# Elastic constants from stress fluctuations

## Premises and conventions

I take $N$ identical classical particles of mass $m$ in a periodic cell of volume $V$, in canonical equilibrium at temperature $T$, with $\rho=N/V$ and $\beta=1/k_BT$. The potential energy is $U=\sum_{a<b}u(r)$, where $\mathbf r$, with components $r_i$ and length $r$, is the minimum-image vector between particles $a$ and $b$. The function $u$ is twice continuously differentiable and vanishes beyond a range $r_c$ smaller than half the smallest width of the cell. Repeated Cartesian indices are summed, tension is positive, and unmarked averages refer to the undeformed cell.

A homogeneous deformation maps each point $\mathbf x$ to $J\mathbf x$. I measure it by the Lagrangian strain $\eta=\tfrac12(J^{\mathsf T}J-1)$. The stress $\sigma$ and the isothermal elastic constants $C$ are defined by the expansion of the Helmholtz free energy,

$$\frac{F(\eta)-F(0)}{V}=\sigma_{ij}\eta_{ij}+\tfrac12C_{ijkl}\,\eta_{ij}\eta_{kl}+\dots\tag{1}$$

Here $V$ remains the undeformed volume. The coefficients are unique once I require $\sigma$ to be symmetric and $C$ to be symmetric within each index pair and under exchange of the pairs. I abbreviate

$$D_{ijkl}=\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk},$$

so that $D_{ijkl}\eta_{ij}\eta_{kl}=2\,\mathrm{tr}\,\eta^2$ and $D/2$ is the identity on symmetric tensors.

## Step 1: moving the strain into the integrand

After integration over momenta, the partition function is $Z=(N!\,\Lambda^{3N})^{-1}\int e^{-\beta U}d^{3N}x$, with a thermal wavelength $\Lambda$ that is independent of strain. In the deformed cell I write each position as $J$ times a position in the undeformed cell. This restores the original integration domain, supplies a Jacobian $(\det J)^N$, and changes each squared pair distance according to

$$r^2\to r^2+2\eta_{ij}r_ir_j.$$

Let $\Delta U$ be the resulting change of energy. Dividing by the undeformed partition function and using $F=-k_BT\ln Z$ gives

$$F(\eta)-F(0)=-Nk_BT\ln\det J-k_BT\ln\left\langle e^{-\beta\Delta U}\right\rangle.\tag{2}$$

The domain is bounded and the first two strain derivatives of $U$ are bounded, so I may expand under the integral to second order.

## Step 2: expanding to second order

**Jacobian.** Since $(\det J)^2=\det(1+2\eta)$ and the logarithm of a determinant is the trace of the logarithm,

$$\ln\det J=\tfrac12\,\mathrm{tr}\ln(1+2\eta)=\mathrm{tr}\,\eta-\mathrm{tr}\,\eta^2+\dots\tag{3}$$

**Energy.** I regard $u$ as a function of $q=r^2$. The chain rule gives

$$\frac{du}{dq}=\frac{u'}{2r},\qquad\frac{d^2u}{dq^2}=\frac{u''-u'/r}{4r^2}.$$

Inserting the increment $2\eta_{ij}r_ir_j$ of $q$ into the Taylor series and summing over pairs, I find

$$\frac{\Delta U}{V}=s_{ij}\eta_{ij}+\tfrac12B_{ijkl}\,\eta_{ij}\eta_{kl}+\dots,\tag{4}$$

where the configurational stress and the Born term are

$$s_{ij}=\frac1V\sum_{a<b}u'\,\frac{r_ir_j}{r},\qquad B_{ijkl}=\frac1V\sum_{a<b}\left(u''-\frac{u'}{r}\right)\frac{r_ir_jr_kr_l}{r^2}.$$

**Average.** Expanding first the exponential and then the logarithm yields

$$-k_BT\ln\left\langle e^{-\beta\Delta U}\right\rangle=\langle\Delta U\rangle-\frac\beta2\left(\langle\Delta U^2\rangle-\langle\Delta U\rangle^2\right)+\dots\tag{5}$$

To second order in strain, the variance in (5) is that of the linear term of (4), namely $V^2\,\mathrm{cov}(s_{ij},s_{kl})\,\eta_{ij}\eta_{kl}$.

## Step 3: collecting the coefficients

I insert (3), (4) and (5) into (2) and compare with (1). The linear terms give

$$\sigma_{ij}=\langle s_{ij}\rangle-\rho k_BT\,\delta_{ij}.\tag{6}$$

At second order the Jacobian contributes $\rho k_BT\,\mathrm{tr}\,\eta^2=\tfrac12\rho k_BT\,D_{ijkl}\eta_{ij}\eta_{kl}$. All three quadratic coefficients have the required symmetries, so

$$\boxed{C_{ijkl}=\langle B_{ijkl}\rangle-\frac{V}{k_BT}\,\mathrm{cov}(s_{ij},s_{kl})+\rho k_BT\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})}\tag{7}$$

This holds at any $N$ and any reference stress under the stated premises. A covariance matrix is positive semidefinite, so the fluctuation term cannot raise the second-order free energy of any strain.

The coefficient of the last term belongs to the configurational stress. The total instantaneous stress is $t_{ij}=s_{ij}-V^{-1}\sum_a p_{ai}p_{aj}/m$. The canonical momenta are Gaussian and independent of each other and of the positions, so Wick's theorem gives $\mathrm{cov}(p_ip_j,p_kp_l)=(mk_BT)^2D_{ijkl}$ for each particle. Hence

$$\beta V\,\mathrm{cov}(t_{ij},t_{kl})=\beta V\,\mathrm{cov}(s_{ij},s_{kl})+\rho k_BT\,D_{ijkl},$$

and (7) written with $t$ in place of $s$ has the last term $2\rho k_BT\,D_{ijkl}$.

## Step 4: strain fluctuations at zero stress

Now I let the cell fluctuate at zero applied stress, with rotations removed by taking $J$ symmetric. The six strain components have a probability density proportional to $\mu(\eta)\,e^{-\beta F(\eta)}$, where the measure $\mu$ is smooth, positive and independent of $N$. I add three premises:

- $F/V$ has a smooth limit as $V\to\infty$ at fixed $\rho$.
- Within the sampled range its unique minimum is at $\eta=0$, so $\sigma=0$.
- $C$ is positive definite on symmetric tensors.

Under the substitution $\eta=\xi/\sqrt V$, the quadratic term of $\beta F$ is of order one, the cubic term is of order $V^{-1/2}$, and $\mu$ tends to a constant. By Laplace's method the limiting distribution is the Gaussian $e^{-Q}$, with $Q=\tfrac12\beta V\,C_{ijkl}\eta_{ij}\eta_{kl}$.

For symmetrised derivatives, $\partial\eta_{ij}/\partial\eta_{kl}=D_{ijkl}/2$ and $\partial Q/\partial\eta_{kl}=\beta V\,\eta_{mn}C_{mnkl}$. The integral of $\partial(\eta_{ij}e^{-Q})/\partial\eta_{kl}$ over all strains vanishes because the Gaussian decays. Therefore

$$S_{ijmn}C_{mnkl}=\tfrac12D_{ijkl},\qquad S_{ijkl}=\frac{V}{k_BT}\langle\eta_{ij}\eta_{kl}\rangle_{\rm cell},\tag{8}$$

where the average is over the fluctuating cell. In the large-volume limit, $S$ is thus the inverse of $C$. Writing $J=1+\varepsilon$ gives $\eta=\varepsilon+\varepsilon^2/2$, so the linear strain $\varepsilon$ may replace $\eta$ in this limit.

For a cubic crystal in its cube axes, the sum $S_{12mn}C_{mn12}$ has two equal terms. It gives $2S_{1212}C_{1212}=\tfrac12$, or $\langle\eta_{12}^2\rangle_{\rm cell}=k_BT/(4VC_{1212})$.

## Step 5: the shear modulus under pressure

I return to the fixed cell and take a hydrostatic reference stress, $\sigma_{ij}=-P\delta_{ij}$. The shear modulus $G$ is defined by $\Delta F/V=\tfrac12G\gamma^2+\dots$ for the simple shear $x_1\to x_1+\gamma x_2$. This deformation has $\eta_{12}=\eta_{21}=\gamma/2$ and $\eta_{22}=\gamma^2/2$.

In (1), the linear term contributes $-P\gamma^2/2$. The quadratic term contributes four equal entries, which sum to $\tfrac12C_{1212}\gamma^2$. Thus $G=C_{1212}-P$. Equation (6) gives $P=\rho k_BT-\langle s_{22}\rangle$, so the terms in $\rho k_BT$ cancel when I use (7):

$$G=C_{1212}-P=\langle B_{1212}\rangle+\langle s_{22}\rangle-M,\qquad M=\beta V\,\mathrm{var}(s_{12}).\tag{9}$$

## Step 6: the cancellation in a liquid

My premise for a bulk liquid is that it is homogeneous and isotropic and that its free energy depends on the cell through the volume alone. With the isothermal bulk modulus $K=V\,\partial^2F/\partial V^2$,

$$\frac{\Delta F}{V}=-P(\det J-1)+\tfrac12K(\det J-1)^2+\dots$$

Exponentiating (3) gives $\det J-1=\mathrm{tr}\,\eta+\tfrac12(\mathrm{tr}\,\eta)^2-\mathrm{tr}\,\eta^2+\dots$, and comparison with (1) yields

$$C_{ijkl}=(K-P)\,\delta_{ij}\delta_{kl}+P\,D_{ijkl}.\tag{10}$$

Hence $C_{1212}=P$ and $G=0$. By (9), the fluctuation term cancels the Born term together with its stress correction:

$$M=\langle B_{1212}\rangle+\langle s_{22}\rangle.\tag{11}$$

At $P=0$, the tensor (10) annihilates every traceless strain. It then has no inverse, and the liquid does not meet the premises of (8).

To evaluate (11), I introduce the radial distribution function $g$. A pair sum has the average $\langle\sum_{a<b}\phi\rangle=\tfrac12V\rho^2\int g\,\phi\,d^3r$. The angular averages of $r_2^2/r^2$ and $r_1^2r_2^2/r^4$ are $1/3$ and $1/15$. With $A=2\pi\rho^2/15$,

$$\langle B_{1212}\rangle=A\int_0^{r_c}g\,(r^4u''-r^3u')\,dr,\qquad\langle s_{22}\rangle=\frac{2\pi\rho^2}{3}\int_0^{r_c}g\,r^3u'\,dr.\tag{12}$$

Their sum is $A\int g\,(r^4u')'\,dr$. I write $g=y\,e^{-\beta u}$, with $y$ positive and smooth, so that $g'=g\,[(\ln y)'-\beta u']$. Integration by parts leaves no boundary term, because $r^4u'$ vanishes at both ends. Equation (11) becomes $M=M_s+M_d$, with

$$M_s=\beta A\int_0^{r_c}g\,r^4u'^2\,dr,\qquad M_d=-A\int_0^{r_c}g\,r^4u'\,(\ln y)'\,dr.\tag{13}$$

Isotropy gives $\langle s_{12}\rangle=0$, so $M=\beta V\langle s_{12}^2\rangle$ is a double sum over pairs. Its terms with the same pair taken twice have $\phi=(u'r_1r_2/r)^2$, and their average reproduces $M_s$. The remainder $M_d$ is therefore the contribution that (11) requires from correlations between different pairs.

## Numerical illustration: a model of liquid sodium

I represent liquid sodium at $T$ = 400 K by a model with an assumed density $\rho$ = 24 nm⁻³ and the assumed forms

$$u(r)=u_0\,(1-r/r_c)^3,\qquad y(r)=y_c\,e^{\kappa(r_c-r)}\qquad(r<r_c),$$

with $u=0$ beyond $r_c$. The assumed parameters are $u_0$ = 6 eV, $r_c$ = 0.4 nm, $y_c$ = 2 and $\kappa$ = 10 nm⁻¹. Both the potential and the pair structure are inputs, so the results belong to the model. Quadrature of (12) and (13) gives:

| Quantity | Value (GPa) |
|---|---|
| Born term $\langle B_{1212}\rangle$ | 2.650 |
| Configurational stress $\langle s_{22}\rangle$ | -0.952 |
| Same-pair fluctuation $M_s$ | 2.337 |
| Different-pair fluctuation $M_d$ | -0.639 |
| Fluctuation term $M=M_s+M_d$ | 1.698 |
| Kinetic term $\rho k_BT$ | 0.133 |

The term $M_d$ is negative because $u'$ and $(\ln y)'$ are both negative in (13).

Equation (7) gives $C_{1212}$ = 1.08 GPa, equal to the pressure from (6), as (10) requires. In the shear modulus (9), the stress-corrected Born term of 1.70 GPa is removed in full by $M$. Adding a cohesive energy that depends on volume alone would, by (10), shift $C_{1212}$ and $P$ equally and leave $G=0$.

The cancellation of Step 6 can be followed by stopping the integrals (12) and (13) at an upper limit $R$, which I vary in the plot for the model at $T$ = 400 K and $\rho$ = 24 nm⁻³. For $R<r_c$, the sum of the Born term and the negative configurational stress lies below $M$, because the integration by parts leaves the negative boundary term $A\,g(R)\,R^4u'(R)$. This term vanishes at $R=r_c$, where the two curves meet at 1.70 GPa and give $G=0$.

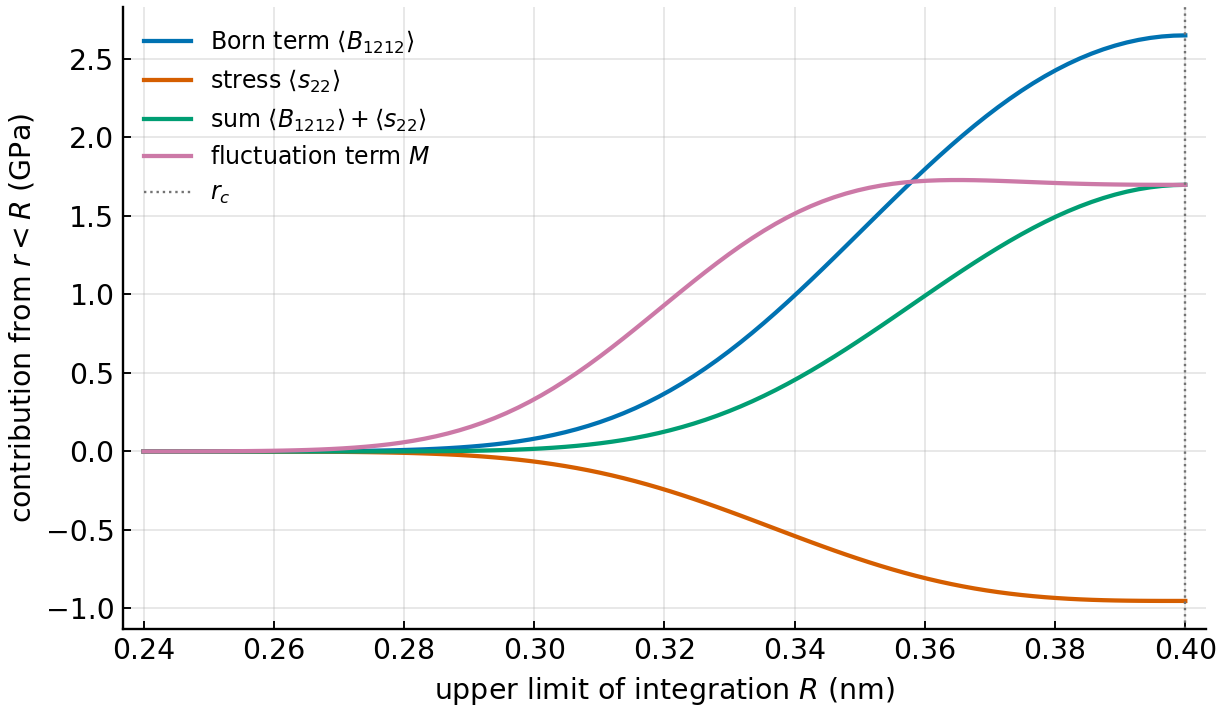

Applied to a cell of 1000 particles, this value of $M$ corresponds to a root-mean-square shear stress $\sqrt{k_BTM/V}$ of 15.0 MPa. Suppose I estimate $M$ from the mean of $s_{12}^2$ over $n$ independent samples, taken to be Gaussian. Then $\mathrm{var}(s_{12}^2)=2\langle s_{12}^2\rangle^2$, and the standard error of the estimate is $M\sqrt{2/n}$. Determining the fluctuation side of the cancellation to a standard error $\delta$ = 10 MPa takes $n=2(M/\delta)^2$, or about 5.8 × 10⁴ samples.